## Non-local spin valve with tunnel contacts: two-node solution

**Problem.** A long, uniform n-type semiconductor channel of cross-section $A$, resistivity $\rho_N$ and spin diffusion length $L_N$ carries two ferromagnetic tunnel contacts at $x=0$ (injector) and $x=d$ (detector). Current $I$ enters at the injector and leaves at the far left end. The detector voltage is measured against the far right end, with no current drawn. Find $\Delta R=R_P-R_{AP}$, the difference of non-local resistance between parallel and antiparallel magnetisations.

**Premises and conventions.** Transport is linear, and both spins have the same channel conductivity. The contacts span the channel width and act as points along $x$. Tunnelling conserves spin, and the ferromagnets have no spin splitting at the barriers. Spin-resolved electrochemical potentials are written as voltages $V_\uparrow,V_\downarrow$, with

$$V_0=\tfrac12(V_\uparrow+V_\downarrow),\qquad u=\tfrac12(V_\uparrow-V_\downarrow).$$

Contact $i$ has conductance $g_i=g_{i\uparrow}+g_{i\downarrow}$ and polarisation $P_i=(g_{i\uparrow}-g_{i\downarrow})/g_i$. In the parallel state $P_1,P_2>0$; the antiparallel state replaces $P_2$ by $-P_2$.

### (a) Reduction to two nodes [4 marks]

The spin current is $I_s=I_\uparrow-I_\downarrow=-(A/\rho_N)\,u'$, and $u''=u/L_N^2$. Define

$$R_s=\frac{\rho_NL_N}{A},\qquad \delta=\frac{d}{L_N},\qquad u_1=u(0),\quad u_2=u(d).$$

In each outer arm $u$ decays as $e^{-|\Delta x|/L_N}$, where $\Delta x$ is measured from the nearest node. The arm therefore drains a spin current $u_i/R_s$. Between the nodes,

$$u(x)=\frac{u_1\sinh(\delta-x/L_N)+u_2\sinh(x/L_N)}{\sinh\delta},$$

so node 1 loses $(u_1\coth\delta-u_2\,\mathrm{csch}\,\delta)/R_s$ to this section. Node 2 loses the same expression with the indices exchanged.

### (b) Contacts [3 marks]

Let the injector be at voltage $V_F$. Its charge and spin currents into the channel are

$$I=g_1(V_F-V_0)-P_1g_1u_1,\qquad I_s=P_1g_1(V_F-V_0)-g_1u_1.$$

Eliminating $V_F$ gives $I_s=P_1I-g_1(1-P_1^2)u_1$.

At the detector, zero charge current requires $V_D=V_0+P_2u_2$. The detector then drains the spin current $g_2(1-P_2^2)u_2$.

### (c) Closed solution [4 marks]

With $\gamma_i=g_iR_s(1-P_i^2)$, spin-current balance reads

$$\begin{pmatrix}1+\coth\delta+\gamma_1&-\mathrm{csch}\,\delta\\-\mathrm{csch}\,\delta&1+\coth\delta+\gamma_2\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=\begin{pmatrix}P_1IR_s\\0\end{pmatrix}.$$

Inverting the matrix and using $1+\coth\delta=e^{\delta}\,\mathrm{csch}\,\delta$ gives

$$u_2=\frac{2P_1IR_s\,e^{-\delta}}{(2+\gamma_1)(2+\gamma_2)-\gamma_1\gamma_2e^{-2\delta}}.$$

No charge current flows for $x>0$, so $V_0$ is constant there and equals the reference voltage at the far right end, where $u=0$. Hence $R_P=P_2u_2/I$ and $R_{AP}=-R_P$, so

$$\Delta R=P_1P_2R_s\,e^{-\delta}\,\frac{4}{(2+\gamma_1)(2+\gamma_2)-\gamma_1\gamma_2e^{-2\delta}}.$$

For weakly coupled contacts, $\gamma_1,\gamma_2\to0$, the last fraction tends to 1:

$$\boxed{\Delta R=P_1P_2\,\frac{\rho_NL_N}{A}\,e^{-d/L_N}}$$

### (d) Comparison with the continuous channel [2 marks]

In the weak-coupling limit, a point source $P_1I$ in an infinite channel gives

$$u(x)=\tfrac12P_1IR_s\,e^{-|x|/L_N}.$$

Its slope jump at $x=0$ supplies the spin current $P_1I$, half to each side. At the two contacts this gives $u_1=\tfrac12P_1IR_s$ and $u_2=u_1e^{-\delta}$, which are the two-node values at $\gamma_i=0$. The two descriptions agree at every separation $d>0$ because each link contains the full solution of the diffusion equation.

### (e) Numbers [3 marks]

The model channel has width 2000 nm, thickness 100 nm and contact separation 1500 nm. Assumed parameters are $\rho_N=$ 0.003 Ω cm, $L_N=$ 1000 nm, $P_1=$ 0.4, $P_2=$ 0.3 and a resistance $1/g_i=$ 20000 Ω for each contact.

| Quantity | Value |
|---|---|
| $R_s$ | 150 Ω |
| $e^{-\delta}$ | 0.223 |
| $\gamma_1$ | 0.00630 |
| $\gamma_2$ | 0.00683 |
| $\Delta R$, weak-coupling limit | 4.016 Ω |
| $\Delta R$, finite contacts | 3.990 Ω |

The finite contacts lower the signal by 0.65 percent, since they drain spin current from both nodes. At $I=$ 10⁻⁶ A, reversing the detector magnetisation changes its voltage by 3.99 × 10⁻⁶ V in magnitude.

The plot below shows $\Delta R$ against the resistance $1/g_i$, varied equally for both contacts, with the channel, the separation $d=$ 1500 nm and the polarisations held at the values above. The full result approaches the weak-coupling limit when $1/g_i$ is much larger than $R_s$. At $1/g_i=R_s$ it has dropped to 49 percent of that limit.

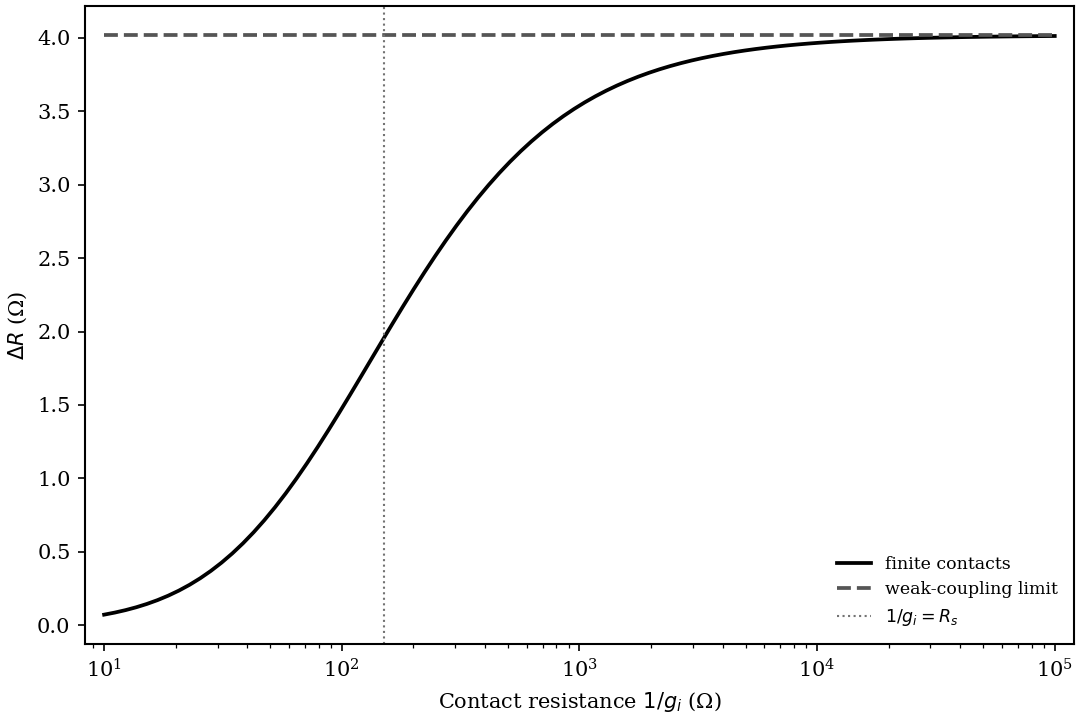

